# The reach of first-incident-wave signalling

A driver applies a voltage step to one end of a resistive line, and a receiver at the other end switches when its input reaches half the supply. In *first-incident-wave signalling* the receiver switches at the moment the first wavefront arrives. The *reach* is the greatest length of line, with no repeater along it, for which this happens. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

The line occupies $0\le x\le\ell$, with the driver at $x=0$ and the receiver at $x=\ell$. The voltage $V(x,t)$ is that of the trace relative to its return conductor. The current $I(x,t)$ in the trace counts as positive when it flows toward the receiver.

1. **Line.** The line is uniform. Per unit length it has series resistance $r$ (trace and return together), series inductance $L$ and shunt capacitance $C$. All three are positive constants, independent of frequency. There is no shunt conductance.
2. **Initial state.** For $t<0$ the line is at rest: $V=I=0$.
3. **Driver.** At $t=0$ an ideal source steps from zero to the supply voltage $V_{dd}>0$ with zero rise time. It feeds the line through a resistor $R_s$. The source is *matched*, which here means $R_s=Z_0$, where $Z_0=\sqrt{L/C}$ is called the impedance of the line.
4. **Receiver.** The far end is open, so it draws no current. The receiver switches as soon as $V(\ell,t)\ge V_{dd}/2$.
5. **Solutions.** Voltage and current are bounded and piecewise smooth. Across a jump, the line equations hold in integrated form.

No premise restricts the size of $r$.

## 2. The line equations

Take a short piece of line of length $\Delta x$. By Kirchhoff's voltage law, the voltage falls along it by the resistive drop $r\,\Delta x\,I$ plus the inductive drop $L\,\Delta x\,\partial_t I$. By charge conservation, the current falls along it by the charging current $C\,\Delta x\,\partial_t V$. Dividing by $\Delta x$ and letting $\Delta x\to0$ gives the telegrapher's equations,

$$\partial_x V=-L\,\partial_t I-rI,\qquad \partial_x I=-C\,\partial_t V. \tag{1}$$

Define a speed $v$, a rate $\gamma$ and a time $T$ by

$$v=\frac{1}{\sqrt{LC}},\qquad \gamma=\frac{r}{2L},\qquad T=\frac{\ell}{v}.$$

Together with the definition of $Z_0$, these give three relations:

$$vL=Z_0,\qquad vC=\frac{1}{Z_0},\qquad \frac{\gamma}{v}=\frac{r}{2Z_0}. \tag{2}$$

## 3. Forward and backward waves

> **Predict.** Each equation in (1) mixes a derivative of $V$ with a derivative of $I$. Which two combinations of $V$ and $I$ obey equations that each contain the derivatives of a single unknown?

Multiply the second equation in (1) by $vZ_0$ and the first by $v$. With (2), and with $vr=2\gamma Z_0$, they become

$$\partial_t V+v\,\partial_x(Z_0I)=0,\qquad \partial_t(Z_0I)+v\,\partial_xV=-2\gamma Z_0I.$$

The left sides turn into each other when $V$ and $Z_0I$ are exchanged, so the sum and the difference are the combinations to take. Define

$$a=\frac{V+Z_0I}{2},\qquad b=\frac{V-Z_0I}{2},$$

so that $V=a+b$ and $Z_0I=a-b$. Half the sum and half the difference of the two equations are

$$(\partial_t+v\,\partial_x)\,a=-\gamma a+\gamma b,\qquad (\partial_t-v\,\partial_x)\,b=-\gamma b+\gamma a. \tag{3}$$

The operator $\partial_t+v\,\partial_x$ is the time derivative along a path $x-vt=\text{constant}$, called a *forward characteristic*. Likewise $\partial_t-v\,\partial_x$ is the time derivative along a *backward characteristic*, $x+vt=\text{constant}$. Thus $a$ is a wave moving toward the receiver and $b$ is a wave moving toward the driver. Resistance damps each wave at the rate $\gamma$ and feeds it into the other at the same rate.

Equations (3) also fix where jumps can lie. Their right sides are bounded by premise 5. Integrating the first along a forward characteristic shows that $a$ is continuous along that path, and integrating the second shows that $b$ is continuous along a backward characteristic. A jump of $a$ must therefore travel at velocity $+v$, since forward characteristics would otherwise cross it. For the same reason a jump of $b$ must travel at velocity $-v$.

## 4. The two ends

> **Predict.** Write the conditions at the driver and at the receiver in terms of $a$ and $b$. Does a wave returning to the matched driver change the wave that the driver sends out?

At the driver, the source voltage is shared between the resistor and the line: $V(0,t)+R_sI(0,t)=V_{dd}$ for $t>0$. With $R_s=Z_0$ the left side is $2a(0,t)$, so

$$a(0,t)=\frac{V_{dd}}{2}\qquad(t>0). \tag{4}$$

The backward wave has dropped out. Whatever returns to the driver, the outgoing wave keeps the value $V_{dd}/2$.

At the receiver, $I(\ell,t)=0$ means that $a$ and $b$ are equal there:

$$b(\ell,t)=a(\ell,t),\qquad V(\ell,t)=2a(\ell,t). \tag{5}$$

The open end reflects the arriving wave with its sign unchanged, and the receiver sees twice the arriving amplitude.

## 5. The line ahead of the front

> **Predict.** The two waves feed each other everywhere on the line. Can this coupling produce a signal ahead of the point $x=vt$? Try following the energy stored between that point and the receiver.

The stored energy per length $U$ and the power $P$ flowing toward the receiver are

$$U=\tfrac12CV^2+\tfrac12LI^2=C\,(a^2+b^2),\qquad P=VI=vC\,(a^2-b^2),$$

where $L=CZ_0^2$ and (2) have been used. Multiply the first equation in (1) by $I$ and the second by $V$, and add them. The result is the energy balance

$$\partial_tU+\partial_xP=-rI^2. \tag{6}$$

For $0\le t<T$, let $E(t)=\int_{vt}^{\ell}U\,dx$ be the energy ahead of the moving point. Differentiate by the Leibniz rule and insert (6):

$$\frac{dE}{dt}=\big[P-vU\big]_{x=vt}-P(\ell,t)-\int_{vt}^{\ell}rI^2\,dx.$$

The bracket is evaluated on the side toward the receiver. A jump inside the interval adds no term. A jump of $a$ changes $P$ by $v$ times the change in $U$ and moves at $v$, so its two contributions cancel. The same holds for a jump of $b$, with $-v$ in place of $v$.

The open end gives $P(\ell,t)=0$, and the bracket equals $-2vCb^2$. Hence

$$\frac{dE}{dt}=-2vC\,b^2\big|_{x=vt}-\int_{vt}^{\ell}rI^2\,dx\le0.$$

The energy $E$ starts at zero, cannot increase and cannot be negative. It therefore stays zero, and

$$a=b=0\qquad\text{for }x>vt. \tag{7}$$

The path $x=vt$ is the *first wavefront*. The receiver sees nothing before the *time of flight* $T$.

Apply the same balance to the whole line during any period in which $a(0,t)=0$. The power entering at the driver is then $-vCb^2\le0$, so a line at rest stays at rest. Since the equations are linear, this applies to the difference of two solutions: two solutions that start from rest agree for as long as they have the same $a(0,t)$.

## 6. The height of the front

> **Predict.** What is $b$ immediately behind the front? Use your answer to decide whether the front decays as $e^{-rx/Z_0}$ or as $e^{-rx/(2Z_0)}$.

The front moves at $+v$, so by Section 3 the wave $b$ is continuous across it. By (7), $b$ is zero ahead of the front. It is therefore zero immediately behind the front as well.

Let $a_f$ be the value of $a$ immediately behind the front. To find it, follow the forward characteristic that leaves the driver at a small time $\varepsilon>0$, and let $\varepsilon\to0$. On this path $b$ tends to zero, and the first equation in (3) reduces to

$$\frac{da_f}{dt}=-\gamma\,a_f.$$

The initial value is $V_{dd}/2$ by (4), so $a_f=\tfrac12V_{dd}\,e^{-\gamma t}$. The front reaches position $x$ at $t=x/v$, and the last relation in (2) gives

$$a_f(x)=\frac{V_{dd}}{2}\,\exp\!\left(-\frac{rx}{2Z_0}\right). \tag{8}$$

The factor 2 in the exponent agrees with the energy balance. Immediately behind the front, $V=a_f$ and $I=a_f/Z_0$, so the power there is $P_f=a_f^2/Z_0$. From (8),

$$\frac{dP_f}{dx}=-\frac{r}{Z_0}P_f=-rI^2,$$

which is the Joule loss per length. The power at the front decays as $e^{-rx/Z_0}$, and the voltage, which goes as its square root, decays at half that rate.

## 7. Arrival at the open end

> **Predict.** The driver launched half the supply. What does the receiver see just after $t=T$? Can the reflected wave alter that value by feeding back into $a$?

Follow the characteristic $x=v(t-\varepsilon)$ again. The reflected front leaves the receiver at $t=T$ along $x=\ell-v(t-T)$, and the two paths cross at $t=T+\varepsilon/2$. The characteristic reaches the receiver at $T+\varepsilon$, so it spends a time $\varepsilon/2$ inside the reflected wave. Because $b$ is bounded, the change it causes in $a$ during that time vanishes as $\varepsilon\to0$.

The arriving amplitude is thus $a_f(\ell)$, and by (5) the receiver voltage jumps from zero to

$$V(\ell,T^+)=2a_f(\ell)=V_{dd}\,e^{-u},\qquad u=\gamma T=\frac{r\ell}{2Z_0}. \tag{9}$$

Here $T^+$ denotes the limit from later times. The halving at the matched source and the doubling at the open end cancel. What remains depends on the line through one number, the ratio of its total resistance $r\ell$ to $Z_0$.

## 8. The reach

> **Predict.** Turn (9) into a condition on the length. How large may the total resistance be, in units of $Z_0$?

The receiver switches on the first wavefront if and only if $V_{dd}\,e^{-u}\ge V_{dd}/2$. Cancel $V_{dd}$ and take the logarithm, which preserves the inequality because it is an increasing function. This gives $u\le\ln2$, or

$$\boxed{\;\ell\le\ell_{\max}=\frac{2Z_0\ln2}{r}\;} \tag{10}$$

Under premises 1 to 5 this condition is both necessary and sufficient. No expansion in $r$ was made in deriving it. At the reach, the total resistance is $r\ell_{\max}=2Z_0\ln2$, or 1.39 times the line impedance.

The supply voltage has cancelled because the threshold is a fixed fraction of it. At fixed $Z_0$ and $r$, the speed $v$ sets the arrival time but has no effect on the reach.

Suppose the trace has resistivity $\rho$, width $w$ and thickness $h$, carries a uniform current density and has a return of zero resistance. Then $r=\rho/(wh)$ and

$$\ell_{\max}=2\ln2\;\frac{Z_0\,wh}{\rho}. \tag{11}$$

At fixed impedance the reach is proportional to the cross-section and inversely proportional to the resistivity.

> **Predict.** Which steps change if the source resistance differs from $Z_0$ and the threshold is a fraction $\theta$ of the supply?

The proof of (7) and the decay law of the front did not use the value of $R_s$, so the change lies in the launched amplitude and in the final comparison. The driver condition reads $a+b+(R_s/Z_0)(a-b)=V_{dd}$. At the first instant $b=0$, so the launched amplitude is $V_{dd}Z_0/(Z_0+R_s)$. Attenuating it by $e^{-u}$, doubling it and comparing it with $\theta V_{dd}$ gives

$$\ell\le\frac{2Z_0}{r}\,\ln\frac{2Z_0}{\theta\,(Z_0+R_s)}.$$

A positive reach exists when the argument of the logarithm exceeds 1. Setting $R_s=Z_0$ and $\theta=1/2$ recovers (10), and these values hold from here on.

## 9. The voltage behind the front

> **Predict.** On a line longer than $\ell_{\max}$ the first jump falls short of the threshold. Does the receiver voltage then stay flat until another front arrives, or does it keep rising?

The answer requires the solution behind the front. Introduce

$$\xi=\frac{\gamma}{2}\left(t-\frac{x}{v}\right),\qquad \eta=\frac{\gamma}{2}\left(t+\frac{x}{v}\right),$$

and write $a=e^{-\gamma t}A$ and $b=e^{-\gamma t}B$. By the chain rule, $\partial_t+v\,\partial_x=\gamma\,\partial_\eta$ and $\partial_t-v\,\partial_x=\gamma\,\partial_\xi$. The exponential removes the damping terms from (3), leaving

$$\partial_\eta A=B,\qquad \partial_\xi B=A. \tag{12}$$

For each integer $n$, define a series over the non-negative integers $j$ and $k$ whose difference is $n$:

$$F_n=\sum_{j-k=n}\frac{\xi^j\,\eta^k}{j!\,k!}.$$

These are the terms of the double power series of $e^{\xi+\eta}$, sorted by $j-k$. They converge absolutely and may be differentiated term by term, which gives

$$\partial_\xi F_n=F_{n-1},\qquad \partial_\eta F_n=F_{n+1},\qquad \sum_{n=-\infty}^{\infty}F_n=e^{\xi+\eta}=e^{\gamma t}.$$

First take a line with no far end. Set both waves to zero ahead of the front, and behind it put

$$A=\frac{V_{dd}}{2}\Big(F_0+2\sum_{n\ge1}F_n\Big),\qquad B=\frac{V_{dd}}{2}\Big(F_1+2\sum_{n\ge2}F_n\Big).$$

The differentiation rules show that this pair satisfies (12). At the driver $\xi=\eta$, so $F_{-n}=F_n$ and the bracket in $A$ equals $e^{\gamma t}$, which satisfies (4). On the front $\xi=0$, so $F_0=1$ and $F_n=0$ for $n\ge1$. There $B=0$ and $A=V_{dd}/2$, which confirms (8). Call these waves $a_\infty$ and $b_\infty$.

To include the open end, note that (3) is unchanged when $x$ is replaced by $2\ell-x$ and the two waves are exchanged. Adding this mirror image gives another solution,

$$a=a_\infty(x,t)+b_\infty(2\ell-x,t),\qquad b=b_\infty(x,t)+a_\infty(2\ell-x,t).$$

It has $a=b$ at $x=\ell$, as (5) requires. It also satisfies (4) until $t=2T$, when the mirror image reaches the driver. By Section 5 it is the solution up to that time, and any correction starting at the driver needs a further time $T$ to reach the receiver. For $T<t<3T$, the receiver voltage is therefore $2(a_\infty+b_\infty)$ at $x=\ell$:

$$V(\ell,t)=V_{dd}\,e^{-\gamma t}\Big(F_0+3F_1+4\sum_{n\ge2}F_n\Big), \tag{13}$$

with $\xi=\gamma(t-T)/2$ and $\eta=\gamma(t+T)/2$. As $t\to T^+$ this reduces to (9).

To find the slope, let $c_n$ be the coefficient of $F_n$ in the bracket of (13), with $c_n=0$ for $n<0$. Since $\partial_tF_n=\tfrac{\gamma}{2}(F_{n-1}+F_{n+1})$, differentiating (13) replaces $c_n$ by $\tfrac{\gamma}{2}(c_{n-1}+c_{n+1}-2c_n)$. This vanishes except for $n=-1,0,1,2$, and

$$\partial_tV(\ell,t)=\frac{\gamma V_{dd}}{2}\,e^{-\gamma t}\,\big(F_{-1}-F_1+F_0-F_2\big).$$

At the receiver $\eta>\xi\ge0$, so each term of $F_{-1}$ exceeds the corresponding term of $F_1$. Each term $\xi^{k+2}\eta^k/[k!\,(k+2)!]$ of $F_2$ is at most the term $(\xi\eta)^{k+1}/[(k+1)!]^2$ of $F_0$. The slope is therefore positive: the voltage keeps rising throughout $T<t<3T$.

Let $t_s$ be the switching time. For $\ell\le\ell_{\max}$ it equals $T$. For a longer line it exceeds $T$, and if (13) reaches $V_{dd}/2$ before $3T$, that crossing is unique and gives $t_s$.

## 10. Numerical illustration: a copper trace on a silicon interposer

Model the trace as a line obeying premises 1 to 5, with an impedance of 50 Ω and a supply of 0.8 V. Assume a resistivity of 2 × 10⁻⁸ Ω m, a width of 2 µm, a thickness of 1 µm and a wave speed of 1.5 × 10⁸ m/s. Assume also a uniform current density and a return of zero resistance. These are parameters of a model, and the results below belong to that model.

The resistance per length is $r=\rho/(wh)$, or 10 Ω/mm. From (2), the inductance is 0.333 nH/mm and the capacitance is 0.133 pF/mm.

> **Predict.** Of three traces with lengths 4 mm, 10 mm and 15 mm, which switch the receiver on the first wavefront?

Equation (10) gives a reach of **6.93 mm**, at which the total resistance is 69.3 Ω. On a trace of that length the driver launches 0.400 V. The front decays to 0.200 V on its way, and the open end doubles it to the threshold of 0.400 V.

In the table, the first jump comes from (9). The switching time is $T$ for lengths within the reach, and the root of $V(\ell,t_s)=V_{dd}/2$ from (13) for lengths beyond it. Both of these roots lie between $T$ and $3T$, where (13) holds.

Equation (13) gives the receiver voltage after the first wavefront arrives, plotted here for the four lengths against $t/T$, each with its own $T$, at $Z_0$ = 50 Ω, $r$ = 10 Ω/mm and $V_{dd}$ = 0.8 V. Each curve starts at the height of the first jump, $V_{dd}\,e^{-u}$, and keeps rising. The 4 mm trace starts above the threshold and the 6.93 mm trace exactly on it, while the 10 mm and 15 mm traces start below it and cross it only at $t/T$ = 1.40 and 1.86.

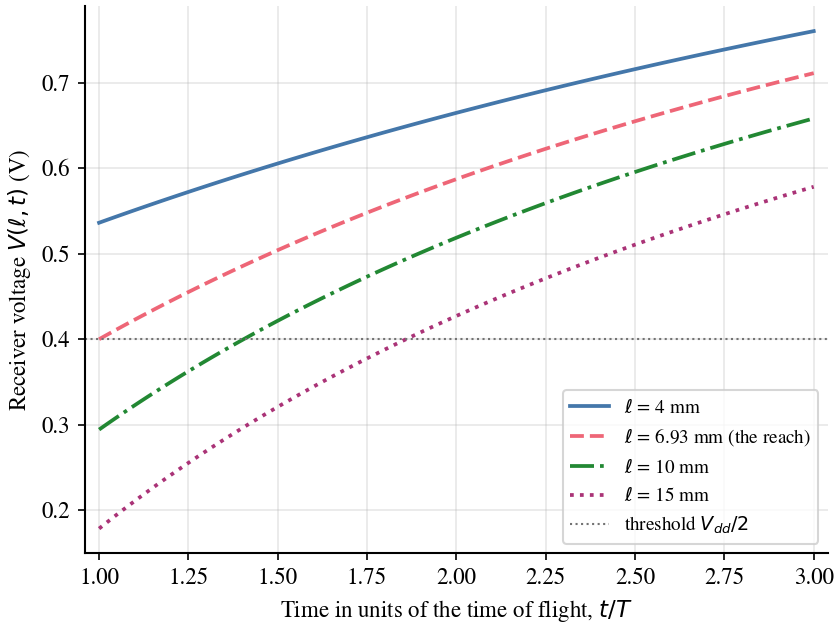

| Length (mm) | $u$ | First jump (V) | Time of flight $T$ (ps) | Switching time $t_s$ (ps) |
|---|---|---|---|---|
| 4 | 0.400 | 0.536 | 26.7 | 26.7 |
| 6.93 | 0.693 | 0.400 | 46.2 | 46.2 |
| 10 | 1 | 0.294 | 66.7 | 93.6 |
| 15 | 1.50 | 0.179 | 100 | 186 |

The 4 mm trace switches its receiver on the first wavefront. The 10 mm and 15 mm traces switch theirs on the rise behind the front, after 1.40 and 1.86 times their own times of flight. By (11), bringing the 10 mm trace within reach at the same impedance and resistivity requires a cross-section of at least 2.89 µm², in place of the assumed 2 µm². At the same wave speed, its switching time then falls from 93.6 ps to the time of flight, 66.7 ps.